# Appendix. Factorial divergence of the multipole series for an exponentially decaying anisotropic density

## A.1 Premises and conventions

Molecule A is represented by the rigid charge density

$$\rho(\mathbf r)=N\,e^{-ar-bz},\qquad 0<b<a, \tag{A1}$$

where $r=|\mathbf r|$ and the constant $N$ is fixed by the total charge $q\neq0$. Because $ar+bz\ge(a-b)r$, the density is bounded in magnitude by $|N|e^{-(a-b)r}$, and all its moments exist. It decays with the exponent $a+b$ along the positive $z$ axis and with the exponent $a-b$ along the negative one.

Molecule B is represented by a point charge $q'$ at the position $\mathbf R$, of length $R>0$ and polar angle $\Theta$. The molecules are in vacuum and do not polarise each other. In SI units their interaction energy is

$$U=Kv,\qquad K=\frac{qq'}{4\pi\varepsilon_0},\qquad v=\frac1q\int\frac{\rho(\mathbf r)}{|\mathbf R-\mathbf r|}\,d^3r. \tag{A2}$$

The integral is finite for every $\mathbf R$, since the Coulomb singularity is integrable in three dimensions and $\rho$ is bounded and decays exponentially.

The multipole moments are taken about the point $r=0$, with the solid harmonics $[4\pi/(2l+1)]^{1/2}r^lY_{lm}(\theta,\phi)$ as weights. Axial symmetry removes the moments with $m\ne0$ and leaves

$$Q_{l0}=\int\rho(\mathbf r)\,r^lP_l(\cos\theta)\,d^3r, \tag{A3}$$

where $P_l$ is a Legendre polynomial.

For $r<R$ the Coulomb kernel has the expansion $|\mathbf R-\mathbf r|^{-1}=\sum_l r^lR^{-l-1}P_l(\cos\chi)$, with $\chi$ the angle between $\mathbf r$ and $\mathbf R$. By the addition theorem, the average of $P_l(\cos\chi)$ over the azimuth $\phi$ of $\mathbf r$ is $P_l(\cos\theta)P_l(\cos\Theta)$. The multipole series is defined by inserting the expansion into (A2) and integrating each term over all space:

$$v\sim\frac1q\sum_{l=0}^\infty\frac{Q_{l0}\,P_l(\cos\Theta)}{R^{l+1}}. \tag{A4}$$

The integration includes the region $r>R$, where the expansion of the kernel diverges. The sign $\sim$ therefore denotes a formal correspondence, whose meaning is established in Sections A.3 to A.6.

## A.2 The moments in closed form

The normalisation and all the moments follow from one integral,

$$G(\mathbf k)=\int e^{-ar-\mathbf k\cdot\mathbf r}\,d^3r.$$

For a real vector $\mathbf k$ of length $k<a$, integration over the angles with $\mathbf k$ as polar axis gives

$$G=\frac{4\pi}{k}\int_0^\infty r\,e^{-ar}\sinh kr\,dr=\frac{2\pi}{k}\left[\frac1{(a-k)^2}-\frac1{(a+k)^2}\right]=\frac{8\pi a}{(a^2-\mathbf k\cdot\mathbf k)^2}. \tag{A5}$$

For complex $\mathbf k$ with $|\mathrm{Re}\,\mathbf k|<a$, the defining integral converges absolutely and is analytic in the components of $\mathbf k$. The last expression in (A5) is analytic in the same domain, because the real part of $a^2-\mathbf k\cdot\mathbf k$ is $a^2-|\mathrm{Re}\,\mathbf k|^2+|\mathrm{Im}\,\mathbf k|^2>0$. By the identity theorem the two agree throughout this domain.

The choice $\mathbf k=(0,0,b)$ gives $q=NG$, so that

$$N=\frac{q\,(a^2-b^2)^2}{8\pi a}. \tag{A6}$$

Laplace's integral for the Legendre polynomials,

$$P_l(\cos\theta)=\frac1{2\pi}\int_0^{2\pi}(\cos\theta+i\sin\theta\cos\phi)^l\,d\phi,$$

shows that $r^lP_l(\cos\theta)$ is the azimuthal average of $(z+ix)^l$. Since $\rho$ does not depend on $\phi$, equation (A3) becomes

$$Q_{l0}=\int\rho(\mathbf r)\,(z+ix)^l\,d^3r.$$

We multiply by $t^l/l!$, with $t$ real and $|t|<a-b$, and sum over $l$. The inequality $|z+ix|\le r$ bounds the partial sums of the integrand by the integrable function $|N|e^{-(a-b-|t|)r}$, so dominated convergence allows the sum to be taken inside the integral:

$$\sum_{l=0}^\infty Q_{l0}\frac{t^l}{l!}=\int\rho(\mathbf r)\,e^{t(z+ix)}\,d^3r=N\,G(\mathbf k),\qquad \mathbf k=(-it,\,0,\,b-t).$$

For this vector the terms in $t^2$ cancel: $\mathbf k\cdot\mathbf k=-t^2+(b-t)^2=b^2-2bt$. Equations (A5) and (A6) then give

$$\sum_{l=0}^\infty Q_{l0}\frac{t^l}{l!}=\frac{q}{(1+st)^2},\qquad s=\frac{2b}{a^2-b^2}. \tag{A7}$$

For $|st|<1$ the binomial series is $(1+st)^{-2}=\sum_l(l+1)(-st)^l$. Comparison of the coefficients of $t^l$ yields

$$\boxed{Q_{l0}=q\,(-1)^l\,(l+1)!\,s^l.} \tag{A8}$$

The case $l=1$ places the centroid of the charge at $z=Q_{10}/q=-2s$, so the length $s$ is half the distance from the origin to the centroid. In the spherical limit $b\to0$, this length and all moments with $l\ge1$ tend to zero.

## A.3 Zero radius of convergence

Substitution of (A8) into (A4) gives

$$U\sim K\sum_{l=0}^\infty(-1)^l\,t_l\,P_l(\cos\Theta),\qquad t_l=\frac{(l+1)!\,s^l}{R^{l+1}}. \tag{A9}$$

This is $K/R$ times a power series in $1/R$ with the coefficients $c_l=(-s)^l(l+1)!\,P_l(\cos\Theta)$. By the Cauchy–Hadamard theorem its radius of convergence is the reciprocal of $\limsup|c_l|^{1/l}$.

The Legendre factor is controlled by its generating function,

$$\sum_{l=0}^\infty P_l(\cos\Theta)\,\zeta^l=\left[(1-\zeta e^{i\Theta})(1-\zeta e^{-i\Theta})\right]^{-1/2}.$$

The singularities of the right side lie on the circle $|\zeta|=1$. The left side thus has unit radius of convergence, which means that $\limsup|P_l(\cos\Theta)|^{1/l}=1$ for every $\Theta$.

The factorial obeys $(l+1)!\ge l!\ge(l/e)^l$, so $[(l+1)!\,s^l]^{1/l}\ge ls/e$ grows without bound. It follows that $\limsup|c_l|^{1/l}=\infty$. **The series (A9) has zero radius of convergence in $1/R$: it diverges at every finite distance, in every direction and for every $b$ with $0<b<a$.**

Further charges of molecule A that lie within a sphere of radius $d$ about the origin, such as point-like atomic cores on the axis, do not remove the divergence if they share the axial symmetry. Since $|P_l|\le1$, they add to $|Q_{l0}|$ at most $d^l$ times the sum of their absolute values. The ratio of this contribution to (A8) tends to zero as $l\to\infty$, so the limit superior remains infinite.

## A.4 The smallest term

From here on B lies on the axis, at $z=\sigma R$ with $\sigma=\pm1$, and the corresponding value of $v$ is written $v_\sigma$. Because $P_l(\sigma)=\sigma^l$, the partial sums of the series for $v_\sigma$ are

$$S_L^\sigma=\sum_{l=0}^L(-\sigma)^l\,t_l.$$

The terms alternate in sign on the positive axis and are all positive on the negative axis. With the reduced distance $\lambda=R/s$,

$$t_l=\frac{(l+1)!}{s\,\lambda^{l+1}},\qquad \frac{t_l}{t_{l-1}}=\frac{l+1}{\lambda}.$$

The terms decrease while $l+1<\lambda$ and increase once $l+1>\lambda$. For $\lambda\ge2$, which we assume below, the smallest value is therefore reached at

$$l^*=\lfloor R/s\rfloor-1, \tag{A10}$$

where $\lfloor\cdot\rfloor$ denotes the integer part.

To find its size, put $n=l^*+1=\lambda-\delta$ with $0\le\delta<1$. Stirling's formula gives

$$s\,t_{l^*}=\frac{n!}{\lambda^n}=\sqrt{2\pi n}\;e^{-n}\left(1-\frac\delta\lambda\right)^{n}\left[1+O(1/\lambda)\right].$$

Here $n\ln(1-\delta/\lambda)=-\delta+O(1/\lambda)$, and $e^{-n-\delta}=e^{-\lambda}$. Replacing $n$ by $\lambda$ under the root makes a further relative change of order $1/\lambda$. Hence

$$\boxed{t_{l^*}=\frac1s\sqrt{\frac{2\pi R}{s}}\;e^{-R/s}\left[1+O(s/R)\right].} \tag{A11}$$

## A.5 The unexpanded energy on the axis

To relate the divergent series to the finite energy, we evaluate (A2) on the axis without expanding the kernel. Let $r'$ be the distance from $\mathbf r$ to B, let $\beta=\sigma b$, and define

$$W=\int\frac{e^{-ar-bz}}{r\,r'}\,d^3r,\qquad\text{so that}\qquad v_\sigma=-\frac Nq\,\frac{\partial W}{\partial a}.$$

The derivative is taken at fixed $b$ and $R$. It may be taken under the integral sign because the differentiated integrand decays exponentially for $a>b$.

We use the prolate spheroidal coordinates $\xi=(r+r')/R\ge1$ and $\eta=(r-r')/R\in[-1,1]$. In them $r=R(\xi+\eta)/2$, $\sigma z=R(1+\xi\eta)/2$ and $d^3r/(rr')=(R/2)\,d\xi\,d\eta\,d\phi$. The integral over $\phi$ gives $2\pi$, and the integral over $\xi$ converges because $a+\beta\eta>0$:

$$W=\pi R\int_{-1}^1d\eta\int_1^\infty d\xi\;e^{-R[a(\xi+\eta)+\beta(1+\xi\eta)]/2}=2\pi\int_{-1}^1\frac{e^{-R(a+\beta)(1+\eta)/2}}{a+\beta\eta}\,d\eta.$$

The substitution $p=(a+\beta)(1+\eta)/2$ turns this into

$$W=4\pi\int_0^{a+\beta}\frac{e^{-pR}}{a^2-b^2+2\beta p}\,dp.$$

The parameter $a$ occurs in the denominator and in the upper limit, where the denominator equals $(a+\beta)^2$. Differentiating both and using (A6), we obtain

$$v_\sigma=\int_0^{a+\beta}\frac{e^{-pR}}{(1+\sigma sp)^2}\,dp-\frac{(a-\beta)^2}{2a}\,e^{-(a+\beta)R}. \tag{A12}$$

The linear function $1+\sigma sp$ runs from $1$ to $(a+\beta)/(a-\beta)>0$, so the integrand has no pole in the range of integration.

Watson's lemma therefore applies. The expansion of the integral for $R\to\infty$ is found by expanding $(1+\sigma sp)^{-2}$ in powers of $p$ and integrating each power from zero to infinity, with

$$(l+1)\,s^l\int_0^\infty p^l\,e^{-pR}\,dp=t_l. \tag{A13}$$

The last term of (A12) decays faster than any power of $1/R$. For each fixed $L$, consequently,

$$v_\sigma=S_L^\sigma+O(R^{-L-2})\qquad(R\to\infty).$$

On the axis the multipole series is thus the asymptotic expansion of the energy, and its coefficients confirm (A8) by a second route.

## A.6 The error of truncation at the smallest term

**Negative axis.** Put $p_0=a-b$ and $w=sp_0=2b/(a+b)<1$. The series $(1-sp)^{-2}=\sum_l(l+1)(sp)^l$ converges uniformly for $0\le p\le p_0$, so (A12) may be integrated term by term:

$$v_-=\sum_{l=0}^\infty(l+1)\,s^l\int_0^{p_0}p^l\,e^{-pR}\,dp-\frac{(a+b)^2}{2a}\,e^{-p_0R}. \tag{A14}$$

This series converges. Comparison with (A13) shows that the divergent series arises from it when the upper limit $p_0$ is replaced by infinity.

In the difference $S_L^--v_-$, each order $l\le L$ makes a positive contribution, namely the part of (A13) with $p>p_0$. For $l\ge p_0R$ the function $p^le^{-pR}$ increases on $[0,p_0]$, so its integral over that interval is at most $p_0^{\,l+1}e^{-p_0R}$. For $L+1\ge p_0R$ it follows that

$$S_L^--v_-\ge e^{-p_0R}\left[\frac{(a+b)^2}{2a}-p_0\sum_{l=L+1}^\infty(l+1)\,w^l\right]. \tag{A15}$$

Since $p_0R=w\lambda$ and $l^*+1>\lambda-1$, the choice $L=l^*$ meets the condition whenever $\lambda(1-w)\ge1$. As $R\to\infty$, the sum in the bracket is then the tail of a convergent series and tends to zero. The error therefore decays no faster than $e^{-(a-b)R}$, whereas the smallest term decays as $R^{1/2}e^{-R/s}$. Because

$$\frac1s-(a-b)=\frac{(a-b)^2}{2b}>0,$$

the ratio of the error to the smallest term grows without bound on the negative axis.

**Positive axis.** Extending the integral in (A12) to infinity gives

$$v_+=\int_0^\infty\frac{e^{-pR}}{(1+sp)^2}\,dp-D,\qquad D=\frac{(a-b)^2}{2a}\,e^{-(a+b)R}+\int_{a+b}^\infty\frac{e^{-pR}}{(1+sp)^2}\,dp.$$

For $p\ge0$, Lagrange's form of the remainder shows that $(1+sp)^{-2}$ differs from its Taylor polynomial of degree $L-1$ by at most $(L+1)(sp)^L$. With (A13) and $L=l^*$ this yields

$$\left|S_{l^*-1}^+-v_+-D\right|\le t_{l^*}. \tag{A16}$$

The quantity $De^{(a+b)R}$ lies between $(a-b)^2/(2a)$ and $(a-b)^2/(2a)+1/R$. The comparison of $D$ with (A11) is therefore decided by the sign of

$$\frac1s-(a+b)=\frac{(a+b)(a-3b)}{2b}.$$

For $b>a/3$ the ratio $D/t_{l^*}$ tends to zero as $R\to\infty$, and the smallest term bounds the error up to a factor that tends to one. For $b<a/3$ the ratio grows without bound, and the error is asymptotically equal to $D$.

## A.7 Numerical illustration

We take (A1) as a model of the valence density of a polar alkali dimer of the NaLi kind. Its assumed parameters are 2 valence electrons, an ionisation energy $I$ of 5 eV and an anisotropy $b/a$ of 0.25. The numbers below belong to this model and are not properties of the real molecule.

The exponent $a$ is set by identifying $e^{-ar}$ with the square of an orbital tail $e^{-\kappa r}$, where $\hbar^2\kappa^2/(2m_e)=I$ and $m_e$ is the electron mass:

$$a=\frac{2\sqrt{2m_eI}}{\hbar}.$$

This gives $a$ = 2.29 Å⁻¹ and $b$ = 0.573 Å⁻¹, and from (A7) $s$ = 0.233 Å.

One positive elementary charge is placed on the negative $z$ axis at $R$ = 5 Å, so that $K<0$ and $R/s$ = 21.5. From (A12), its energy of interaction with the valence density is $U$ = −6.377 eV. The table lists the magnitudes of the terms of (A9) and the errors of the partial sums, a positive error meaning that the attraction is overestimated.

| Order $l$ | Term $\lvert K\rvert\,t_l$ (meV) | Error $\lvert K\rvert\,(S_l^--v_-)$ (meV) |
|---|---|---|
| 0 | 5760 | −617 |
| 1 | 536 | −80.3 |
| 2 | 74.9 | −5.44 |
| 3 | 13.9 | 8.51 |
| 10 | 0.0110 | 13.1 |
| 20 | 6.73 × 10⁻⁴ | 13.2 |
| 40 | 1.01 | 15.4 |
| 60 | 3.50 × 10⁷ | 5.43 × 10⁷ |

By (A10) the smallest term has the order $l^*$ = 20. Its magnitude is 6.734 × 10⁻⁴ meV, and the leading factor of (A11) gives 6.747 × 10⁻⁴ meV. The error of the partial sum at this order is 13.2 meV, which respects the lower bound of 9.57 meV from (A15) and is 2.0 × 10⁴ times the smallest term.

The gap between the error and the smallest term widens with distance, as the figure shows on a logarithmic scale for the negative axis, with $a$ = 2.29 Å⁻¹ and $b/a$ = 0.25 held fixed and the series truncated at the order $l^*$ belonging to each $R$. The smallest term falls as $R^{1/2}e^{-R/s}$ with $s$ = 0.233 Å, whereas the error falls approximately exponentially with the longer decay length $1/(a-b)$ = 0.582 Å.

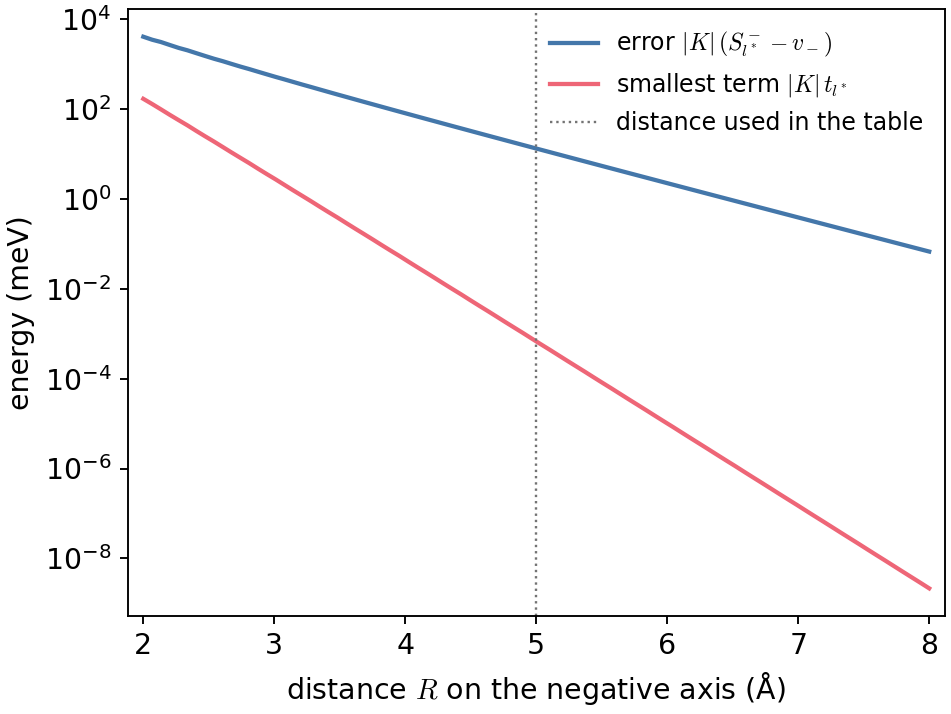

The partial sums pass the value $v_-$ between $l=2$ and $l=3$. Since every $t_l$ is positive, each later term carries them further from it, and at $l=60$ a single term exceeds the whole interaction energy in magnitude.